\section*{Etch per cycle when ligand exchange removes part of the fluoride layer}

\subsection*{Problem}

A flat, initially bare Al$_2$O$_3$ surface is etched in cycles of two steps. In the modification step, HF acts for a time $t_1 = 5$~s and converts oxide into fluoride:
\begin{equation}
\mathrm{Al_2O_3} + 6\,\mathrm{HF} \longrightarrow 2\,\mathrm{AlF_3} + 3\,\mathrm{H_2O}.
\label{eq:reaction}
\end{equation}
In the removal step, ligand exchange turns a fixed fraction $f$ of the AlF$_3$ layer then present into volatile products, with $0 < f \le 1$. The model has four premises.

\begin{enumerate}
\item The fluoride is a uniform, continuous layer of thickness $x$. HF crosses it with a constant diffusivity $D$, the same in old and in new fluoride.
\item During modification the HF concentration in the layer is $C_s$ at the outer face and zero at the oxide, where HF reacts on arrival. The profile between the faces is taken as quasi-steady, and the water escapes without affecting the reaction.
\item No fluoride forms outside the modification step.
\item The removal step does not attack the oxide and deposits nothing.
\end{enumerate}

Treat the oxide as corundum, with the compiled lattice constants $a = 4.7589$~\AA\ and $c = 12.991$~\AA\ (listed by Lallet, 2009), and assume 6 formula units per hexagonal cell. The other assumed parameters are $D = 10$~nm$^2$/s, $C_s = 0.3$~nm$^{-3}$, $f = 0.25$, and a density of Al atoms in the fluoride of $n_F = 20$~nm$^{-3}$. The numerical results therefore belong to this model.

\begin{enumerate}
\item[(a)] Derive the growth law of the layer, and find the thickness of fluoride formed per unit thickness of oxide consumed.
\item[(b)] Find the peak thickness of the layer in cycle $n$ and its limit after many cycles.
\item[(c)] Find the steady thickness of fluoride removed per cycle and the steady etch per cycle of the oxide.
\item[(d)] Find the first cycle in which the peak thickness is within a fraction $\delta = 0.01$ of its limit, and follow the outer surface through the first cycles.
\item[(e)] Find the modification time that restores the etch per cycle obtained with complete removal.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) One modification step}

\begin{quote}
\textbf{Predict.} HF has to cross the fluoride that it has already made. Which quantity grows at a constant rate, $x$ or $x^2$?
\end{quote}

A quasi-steady profile in a flat layer is linear, so the HF flux to the oxide is $DC_s/x$. By Eq.~\eqref{eq:reaction} each AlF$_3$ unit takes three HF molecules, so a thickness $\mathrm{d}x$ of new fluoride takes $3n_F\,\mathrm{d}x$ molecules per unit area. Equating supply and consumption gives
\begin{equation}
3n_F\,\frac{\mathrm{d}x}{\mathrm{d}t} = \frac{DC_s}{x}.
\end{equation}
Multiply by $x$ and integrate from the starting thickness $x_s$ at $t = 0$:
\begin{equation}
x^2 = x_s^2 + Bt, \qquad B = \frac{2DC_s}{3n_F}.
\label{eq:parabolic}
\end{equation}
It is the square of the thickness that grows at a constant rate. With the data,
\begin{equation}
B = \frac{2\,(10\ \mathrm{nm^2/s})(0.3\ \mathrm{nm^{-3}})}{3\,(20\ \mathrm{nm^{-3}})} = 0.100\ \mathrm{nm^2/s},
\end{equation}
and each modification step adds $Bt_1 = 0.500$~nm$^2$ to $x^2$.

The hexagonal cell of the oxide has the volume $V = (\sqrt{3}/2)\,a^2c = 0.2548$~nm$^3$. With two Al atoms per formula unit, the Al density in the oxide is $n_O = 2 \times 6/V = 47.1$~nm$^{-3}$. The conversion conserves Al atoms, so a unit thickness of oxide yields a thickness of fluoride equal to
\begin{equation}
\beta = \frac{n_O}{n_F} = \frac{ 47.1\ \mathrm{nm^{-3}} }{ 20\ \mathrm{nm^{-3}} } = 2.35.
\end{equation}

\subsubsection*{(b) From cycle to cycle}

Let $x_n$ be the peak thickness, reached at the end of the modification step of cycle $n$, with $x_0 = 0$. Write $q = 1 - f$ for the fraction that survives removal.

\begin{quote}
\textbf{Predict.} Removal multiplies the thickness by $q$. What does it do to $x^2$, and what is the relation between $x_n$ and $x_{n-1}$?
\end{quote}

Removal multiplies $x^2$ by $q^2$. Cycle $n$ starts from $x_s = qx_{n-1}$, so Eq.~\eqref{eq:parabolic} gives
\begin{equation}
x_n^2 = q^2x_{n-1}^2 + Bt_1.
\label{eq:recurrence}
\end{equation}
This recurrence is linear in $x_n^2$. Applying it $n$ times produces a geometric series:
\begin{equation}
x_n^2 = Bt_1\left(1 + q^2 + \dots + q^{2(n-1)}\right) = Bt_1\,\frac{1 - q^{2n}}{1 - q^2}.
\end{equation}
Since $0 \le q < 1$, the term $q^{2n}$ tends to zero. With $1 - q^2 = f(2-f)$,
\begin{equation}
x_n = x_\infty\sqrt{1 - q^{2n}}, \qquad x_\infty = \sqrt{\frac{Bt_1}{f(2-f)}}.
\label{eq:peak}
\end{equation}
The data give
\begin{equation}
x_\infty = \sqrt{\frac{ 0.500\ \mathrm{nm^2} }{ 0.4375 }} = 1.07\ \mathrm{nm}.
\end{equation}
In the steady cycle the layer alternates between this peak and the residue $qx_\infty = 0.802$~nm.

\subsubsection*{(c) Etch per cycle}

\begin{quote}
\textbf{Predict.} Complete removal would take away $\sqrt{Bt_1}$ of fluoride in each cycle. Does partial removal take away $f$ times this amount, more, or less?
\end{quote}

The fluoride removed in cycle $n$ is $r_n = fx_n$, which tends to
\begin{equation}
r_\infty = fx_\infty = \sqrt{\frac{Bt_1\,f}{2-f}} = 0.267\ \mathrm{nm}.
\label{eq:removed}
\end{equation}
For $f < 1$ we have $f(2-f) = 1 - q^2 < 1$, so $x_\infty > \sqrt{Bt_1}$. The amount removed is thus more than $f\sqrt{Bt_1}$, because the fraction $f$ is taken from a layer that has thickened over the earlier cycles.

Define the etch per cycle $e_n$ as the thickness of oxide consumed in cycle $n$. The fluoride formed in that cycle is $x_n - qx_{n-1}$. Dividing by $\beta$ and using Eq.~\eqref{eq:recurrence} gives
\begin{equation}
e_n = \frac{x_n - qx_{n-1}}{\beta} = \frac{Bt_1}{\beta\,(x_n + qx_{n-1})}.
\label{eq:etch}
\end{equation}
In the limit, $x_n - qx_{n-1}$ becomes $fx_\infty$: each cycle forms as much fluoride as it removes. Hence
\begin{equation}
e_\infty = \frac{1}{\beta}\sqrt{\frac{Bt_1\,f}{2-f}} = \frac{ 0.267\ \mathrm{nm} }{ 2.35 } = 0.113\ \mathrm{nm}.
\label{eq:steady}
\end{equation}
Complete removal, $f = 1$, gives $\sqrt{Bt_1}/\beta = 0.300$~nm per cycle. Removing the fraction 0.25 of the layer therefore retains the fraction $\sqrt{f/(2-f)} = 0.378$ of that etch per cycle.

The steady etch per cycle $e_\infty$ is plotted against $f$ for $Bt_1 = 0.500$~nm$^2$ and $\beta = 2.35$, together with the proportional estimate $f\sqrt{Bt_1}/\beta$. It rises as $\sqrt{f}$ at small $f$ and stays above the straight line until the two meet at complete removal. At the assumed $f = 0.25$ it is 0.113~nm, where the proportional estimate gives only 0.0751~nm.

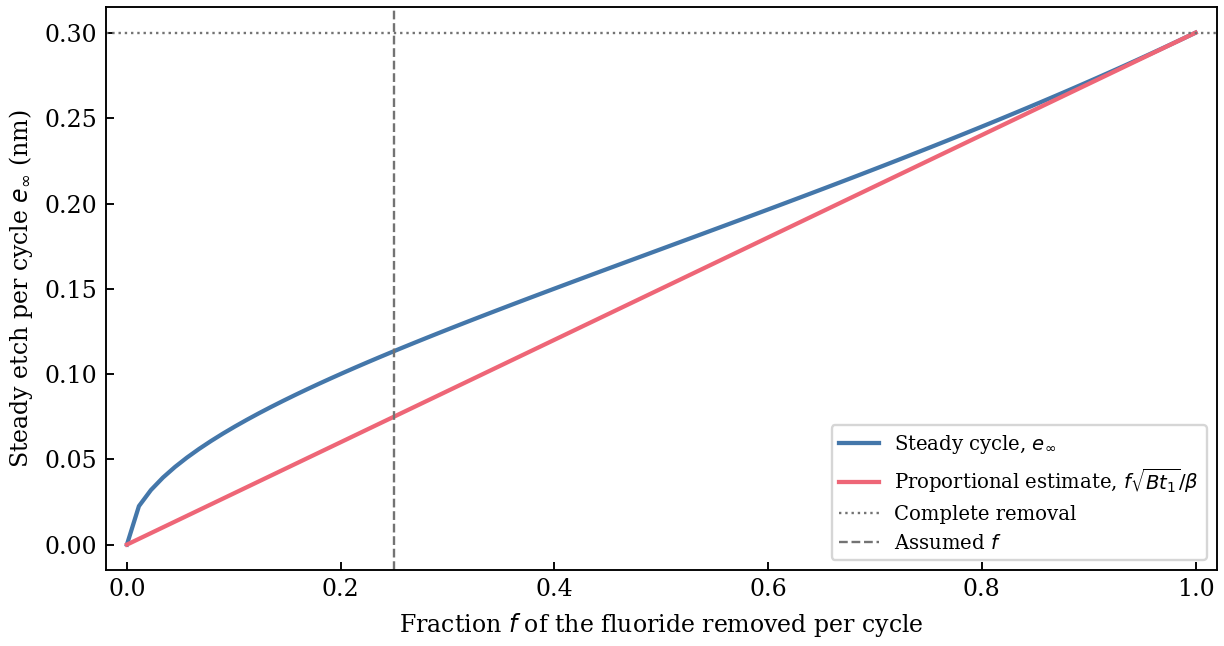

\subsubsection*{(d) Approach to the steady cycle}

By Eq.~\eqref{eq:peak}, the condition $x_n \ge (1-\delta)x_\infty$ is equivalent to $q^{2n} \le \delta(2-\delta)$. For $0 < q < 1$ the logarithm of $q$ is negative, and dividing by it reverses the inequality:
\begin{equation}
n \ge \frac{\ln[\delta(2-\delta)]}{2\ln q} = 6.81.
\end{equation}
The condition is first met in cycle 7.

\begin{quote}
\textbf{Predict.} Do $r_n$ and $e_n$ approach their limits from the same side? After the first complete cycle, is the outer surface above or below its starting position?
\end{quote}

The peak $x_n$ rises with $n$, so $r_n = fx_n$ rises too. The denominator of the last form in Eq.~\eqref{eq:etch} grows, so $e_n$ falls: the residue slows the supply of HF.

At the end of cycle $n$ the outer surface lies a distance $qx_n$ above the oxide. During that cycle the oxide boundary moves down by $e_n$ while the residue thickens by $q(x_n - x_{n-1})$. The recession of the outer surface, counted positive downwards, is therefore
\begin{equation}
s_n = e_n - q\,(x_n - x_{n-1}),
\end{equation}
which tends to $e_\infty$. The first cycles and the limit are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $x_n$ (nm) & $r_n$ (nm) & $e_n$ (nm) & $s_n$ (nm) \\
\hline
1 & $0.707$ & $0.177$ & $0.300$ & $-0.230$ \\
2 & $0.884$ & $0.221$ & $0.150$ & $0.018$ \\
3 & $0.969$ & $0.242$ & $0.130$ & $0.066$ \\
4 & $1.014$ & $0.254$ & $0.122$ & $0.088$ \\
$\infty$ & $1.069$ & $0.267$ & $0.113$ & $0.113$ \\
\hline
\end{tabular}
\end{center}

In the first cycle $s_1 = (1/\beta - q)\sqrt{Bt_1}$, which is negative when $f < 1 - 1/\beta = 0.575$. The assumed $f$ meets this condition. The outer surface ends the first cycle 0.230~nm above its starting position, because the fluoride left behind is thicker than the oxide consumed.

\subsubsection*{(e) Compensating with a longer exposure}

\begin{quote}
\textbf{Predict.} Is it enough to lengthen the modification step by the factor $1/f$?
\end{quote}

Let $t_1'$ be the new modification time. Setting Eq.~\eqref{eq:steady}, evaluated at $t_1'$, equal to $\sqrt{Bt_1}/\beta$ and squaring gives $t_1'f/(2-f) = t_1$, so
\begin{equation}
t_1' = \frac{2-f}{f}\,t_1 = 7 \times 5\ \mathrm{s} = 35\ \mathrm{s}.
\end{equation}
For $f < 1$ the required factor exceeds $1/f$, and it is independent of $B$ and $\beta$. By Eq.~\eqref{eq:peak} the steady peak thickness then becomes $\sqrt{Bt_1}/f = 2.83$~nm. Each removal step takes 0.707~nm of fluoride from this layer, and the oxide is etched by 0.300~nm per cycle.